# Electronic friction and bias heating of a slow H₂ coordinate

A slow coordinate coupled to a current-carrying level feels a drag $\gamma$ and a random force of strength $D$. Their ratio defines an effective temperature, which for a small bias across a broad level is

$$kT_{\rm eff}=\frac{\Gamma_L\Gamma_R}{\Gamma^2}\,eV ,\qquad \hbar\omega,\,kT\ll\frac{\Gamma_L\Gamma_R}{\Gamma^2}\,eV,\quad eV\ll\Gamma .$$

This page derives the result, follows each parameter to its small and large limits, and evaluates a model of H₂ moving as a whole between two Pt contacts.

## Model and conventions

- $X$ is the centre-of-mass displacement along the junction axis, $M$ the molecular mass and $\omega$ the vibration frequency.
- One spin-degenerate level has energy $\varepsilon(X)$ and constant slope $\varepsilon'=d\varepsilon/dX$. Electrons do not interact with each other.
- The widths $\Gamma_L,\Gamma_R$ depend neither on energy nor on $X$. We write $\Gamma=\Gamma_L+\Gamma_R$, $w_\alpha=\Gamma_\alpha/\Gamma$ and $p=w_Lw_R$.
- Energies are measured from the equilibrium Fermi energy, with $\mu_{L,R}=\pm eV/2$, $e>0$ and $V\ge0$.
- The level spectrum is $A(E)=\Gamma/[(E-\varepsilon)^2+\Gamma^2/4]=2\pi\rho(E)$, with $\rho$ per spin. The mean filling is $\bar f=w_Lf_L+w_Rf_R$.
- The random force obeys $\langle\xi(t)\xi(t')\rangle=D\,\delta(t-t')$.

In a mirror-symmetric junction $\varepsilon(X)$ is even about the midplane, so $\varepsilon'=0$ there and this friction vanishes. The model therefore has inequivalent contacts.

## Friction from the velocity expansion

An electron arriving at energy $E$ drives the level amplitude

$$i\hbar\dot\psi=(\varepsilon-E-i\Gamma/2)\psi+1,\qquad n=\int\frac{dE}{2\pi}\,\Gamma\bar f\,|\psi|^2 ,$$

where $n$ is the occupation per spin. For a fixed level $\psi_0=G=1/(E-\varepsilon+i\Gamma/2)$. The first correction in the velocity is $\psi_1=-i\hbar G\,\dot\psi_0=-i\hbar\dot\varepsilon\,G^3$. Since

$$2\Gamma\,{\rm Re}(G^*\psi_1)=\tfrac12\hbar\dot\varepsilon\,\partial_E A^2 ,$$

integration by parts gives

$$\delta n=\frac{\hbar\dot\varepsilon}{2}\int\frac{dE}{2\pi}A^2\left(-\partial_E\bar f\right).$$

The force of both spins is $-2\varepsilon'n$. Its velocity-dependent part is $-\gamma\dot X$, with

$$\gamma=\hbar\varepsilon'^2\int\frac{dE}{2\pi}A^2\left(-\partial_E\bar f\right).$$

At $T=V=0$ this is $\gamma=2\pi\hbar\varepsilon'^2\rho^2$, or $\pi\hbar\varepsilon'^2\rho^2$ per spin.

The scattering matrix $S_{\alpha\beta}=\delta_{\alpha\beta}-i\sqrt{\Gamma_\alpha\Gamma_\beta}\,G$ gives ${\rm Tr}(\partial_XS^\dagger\partial_XS)=\varepsilon'^2A^2$. The friction per spin is therefore also $(\hbar/4\pi)\,{\rm Tr}(\partial_XS^\dagger\partial_XS)$ at the Fermi energy.

## Noise and effective temperature

Wick's theorem gives the time integral of the occupation correlator, and hence

$$D=2\hbar\varepsilon'^2\int\frac{dE}{2\pi}A^2\,\bar f(1-\bar f).$$

In equilibrium $f(1-f)=-kT\,\partial_Ef$, so $D=2\gamma kT$. The Langevin equation is

$$M\ddot X=-U'(X)-\gamma\dot X+\xi ,$$

where $U$ includes the mean electronic force. For constant $\gamma$ and $D$ in a confining potential its stationary state has $M\langle\dot X^2\rangle=D/2\gamma\equiv kT_{\rm eff}$.

If $A$ is constant over the bias and thermal windows, it cancels from the ratio. Using $\int f_\alpha(1-f_\beta)\,dE=\Delta/(1-e^{-\Delta/kT})$ with $\Delta=\mu_\alpha-\mu_\beta$,

$$kT_{\rm eff}=(1-2p)\,kT+p\,eV\coth\frac{eV}{2kT}.$$

For $p\,eV\gg kT$ this becomes $p\,eV$, the result stated at the top.

## Dimensional analysis

The combination $\hbar\varepsilon'^2/\Gamma^2$ has the dimension of a friction coefficient, so

$$\gamma=\frac{\hbar\varepsilon'^2}{\Gamma^2}\,\Phi\!\left(\frac{\varepsilon}{\Gamma},\frac{kT}{\Gamma},\frac{eV}{\Gamma},w_L\right).$$

On resonance at $T=V=0$, $\Phi=8/\pi$; call this friction $\gamma_0$. Both $D$ and $\gamma$ scale as $\varepsilon'^2$. Hence $T_{\rm eff}$ depends on neither the coupling slope nor the mass, while the relaxation time $M/\gamma$ depends on both.

## Limits, one parameter at a time

**Detuning and width.** At $T=V=0$, with $y=2\varepsilon/\Gamma$,

$$\frac{\gamma}{\gamma_0}=\frac1{(1+y^2)^2}\simeq\begin{cases}1-2y^2,&|y|\ll1\\ y^{-4}(1-2/y^2),&|y|\gg1.\end{cases}$$

The two leading forms meet at $|y|=1$. At fixed $\varepsilon\neq0$, $\gamma$ grows as $\Gamma^2$ for a narrow level, falls as $\Gamma^{-2}$ for a broad one, and peaks at $\Gamma=2|\varepsilon|$.

**Temperature.** On resonance at $V=0$, a Sommerfeld expansion covers the cold side. On the hot side $-\partial_Ef$ is expanded about $1/4kT$:

$$\frac{\gamma}{\gamma_0}\simeq\begin{cases}1-\dfrac{8\pi^2}{3}\left(\dfrac{kT}{\Gamma}\right)^2,&kT\ll\Gamma\\ \dfrac{\pi\Gamma}{16kT}\left[1-\dfrac{\Gamma^2}{16(kT)^2}\right],&kT\gg\Gamma.\end{cases}$$

The leading forms meet at $kT=\pi\Gamma/16$.

**Speed.** For a constant sweep $\dot\varepsilon>0$ at $T=V=0$, the amplitude equation integrates to a Gaussian-phase integral. Summing over $E<0$ as the level crosses the Fermi energy gives

$$n-\tfrac12=\frac1\pi\int_0^\infty dz\,e^{-z}\,{\rm Si}\!\left(\frac{uz^2}{2}\right),\qquad u=\frac{4\hbar\dot\varepsilon}{\Gamma^2}.$$

Expanding the sine integral,

$$n-\tfrac12\simeq\begin{cases}(u/\pi)(1-5u^2),&u\ll1\\ \tfrac12-1/\sqrt{\pi u},&u\gg1.\end{cases}$$

Linear drag belongs to small $u$. At large $u$ the level arrives still full and the retarding force saturates. The leading forms meet at $u=\pi/2$.

**Frequency.** For a small oscillation, the drag follows from absorption minus emission at $\hbar\omega$. On resonance at $T=V=0$, with $q=2\hbar\omega/\Gamma$,

$$\frac{\gamma(\omega)}{\gamma_0}=\frac{2}{q(q^2+4)}\left[\frac{\ln(1+q^2)}{q}+\arctan q\right].$$

This tends to $1-2q^2/3$ for $q\ll1$. For $q\gg1$ it tends to $(\pi/q^3)[1+(4\ln q-2)/(\pi q)]$. The leading forms meet at $q=\pi^{1/3}$.

**Bias against temperature.** For constant $A$,

$$kT_{\rm eff}\simeq\begin{cases}kT+p\,(eV)^2/(6kT),&eV\ll kT\\ p\,eV+(1-2p)\,kT,&eV\gg kT.\end{cases}$$

The line of the second row reaches $kT$ at $eV=2kT$, for every $p>0$.

**Bias against width.** At $T=0$ on resonance, with $v=eV/\Gamma$, the friction samples $A^2$ at the window edges and the noise samples it across the window:

$$kT_{\rm eff}=\frac{p\Gamma}{2}\left[v(1+v^2)+(1+v^2)^2\arctan v\right].$$

Its limits are $p\,eV(1+4v^2/3)$ for $v\ll1$ and $(\pi/4)\,p\,\Gamma v^4(1+2/v^2)$ for $v\gg1$. The steep growth comes from the loss of friction, $\gamma=\gamma_0/(1+v^2)^2$. The leading forms meet at $v=(4/\pi)^{1/3}$.

Off resonance with unequal widths the correction starts one order earlier:

$$kT_{\rm eff}\simeq p\,eV\left[1-\frac{2(w_L-w_R)\,\varepsilon\,eV}{\varepsilon^2+\Gamma^2/4}\right].$$

**Asymmetry.** With $\delta=w_L-w_R$, $p=(1-\delta^2)/4$, so for constant $A$ heating per volt is largest for equal widths. For $r=\Gamma_R/\Gamma_L\ll1$, $p\simeq r(1-2r)$.

**Vibrational quantum.** When $\gamma/M\ll\omega$, rate equations for gaining and losing one quantum fix the mean number $N$. For constant $A$,

$$\left(N+\tfrac12\right)\hbar\omega=\frac12\left[(1-2p)\,\hbar\omega\coth\frac{\hbar\omega}{2kT}+p\sum_{\pm}(eV\pm\hbar\omega)\coth\frac{eV\pm\hbar\omega}{2kT}\right].$$

At $T=0$ this gives $N=0$ for $eV<\hbar\omega$ and $N=p\,(eV/\hbar\omega-1)$ above that threshold. The total energy above threshold is $p\,eV+(\tfrac12-p)\hbar\omega$, so the classical $p\,eV$ emerges for $eV\gg\hbar\omega/p$.

**Lattice bath.** For $\hbar\omega\ll kT$, a phonon friction $\gamma_{\rm ph}$ at temperature $T$ adds noise $2\gamma_{\rm ph}kT$. The coordinate then settles at $(\gamma T_{\rm eff}+\gamma_{\rm ph}T)/(\gamma+\gamma_{\rm ph})$. This is $T_{\rm eff}-(\gamma_{\rm ph}/\gamma)(T_{\rm eff}-T)$ for weak lattice damping and $T+(\gamma/\gamma_{\rm ph})(T_{\rm eff}-T)$ for strong lattice damping. The crossover is $\gamma_{\rm ph}=\gamma$.

## Numbers for H₂ between Pt contacts

The mass is 2.016 amu, the contacts are at 10 K and the bias is 0.2 V. Assumed model parameters are $\Gamma_L=$ 1.2 eV, $\Gamma_R=$ 0.8 eV, $\varepsilon'=$ 0.5 eV/Å, $\hbar\omega=$ 30 meV and $\varepsilon(0)=0$. The outputs below belong to this model.

| Quantity | Value |
|---|---|
| $\gamma_0$ | 1.68 × 10⁻¹⁵ kg/s |
| relaxation time $M/\gamma_0$ | 1.99 ps |
| quality factor $M\omega/\gamma_0$ | 90.9 |
| $p=\Gamma_L\Gamma_R/\Gamma^2$ | 0.240 |
| $p\,eV$ | 48.0 meV |
| $T_{\rm eff}=p\,eV/k$ | 557 K |
| mean energy with quantum formula | 55.8 meV |
| mean vibrational number $N$ | 1.36 |
| rms displacement | 0.359 Å |

The ordering $kT<\hbar\omega<eV<\Gamma$ holds, with $\hbar\omega/eV=$ 0.150 and $eV/\Gamma=$ 0.100. The finite-width term $(4/3)\,p\,eV\,(eV/\Gamma)^2$ is 0.640 meV. The quantum term $(\tfrac12-p)\hbar\omega$ is 7.80 meV, the larger of the two.

At the rms displacement the detuning lowers the zero-bias friction to 0.939 of $\gamma_0$. At the rms velocity, 1630 m/s, the sweep parameter is $u=$ 0.00538.

| Crossover | Location in the model |
|---|---|
| detuning, $2\varepsilon'X=\Gamma$ | $X=$ 2.00 Å |
| friction, $kT=\pi\Gamma/16$ | $T=$ 4560 K |
| sweep, $u=\pi/2$ | $\dot X=$ 477 km/s |
| frequency, $q=\pi^{1/3}$ | $\hbar\omega=$ 1.46 eV |
| classical heating, $eV=2kT$ | $V=$ 1.72 mV |
| quantum threshold, $eV=\hbar\omega$ | $V=$ 30.0 mV |
| bias against width, $v=(4/\pi)^{1/3}$ | $V=$ 2.17 V |

Since $2kT<\hbar\omega$, the quantum threshold lies above the classical heating crossover.

Bias $V$ is varied at fixed $T=$ 10 K, $\hbar\omega=$ 30 meV and $p=$ 0.240, and the mean vibrational energy for constant $A$ is plotted from the quantum formula and from the classical $kT_{\rm eff}$. The quantum energy stays close to its zero-point value up to about $eV=\hbar\omega$, while the classical one already climbs. Well above the threshold the two rise in parallel, with the quantum energy higher.

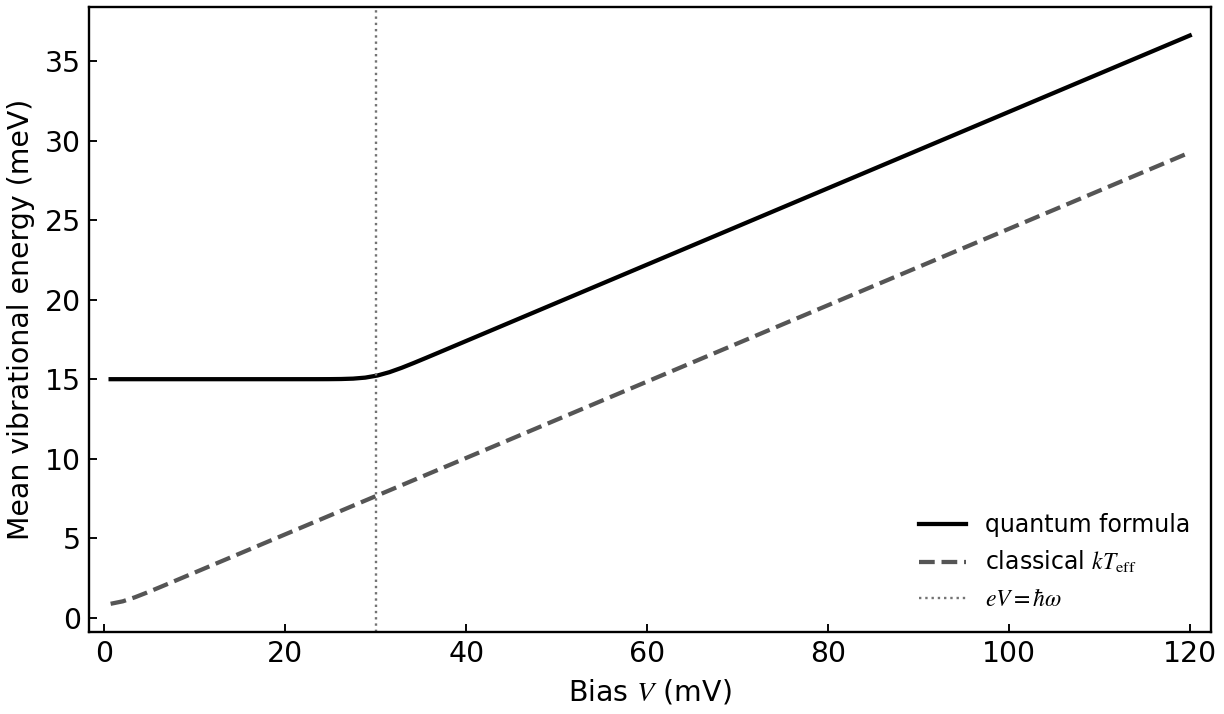

For the lattice bath, take the phonons of both contacts to be harmonic with a Debye spectrum. The compiled Debye temperature of Pt is 240 K (Wikipedia, temperature not stated), which puts the cutoff at 20.7 meV. The assumed vibration lies above it. To lowest order in a linear coupling, no phonon matches $\hbar\omega$, so $\gamma_{\rm ph}=0$ and the electrons alone set the model's stationary energy.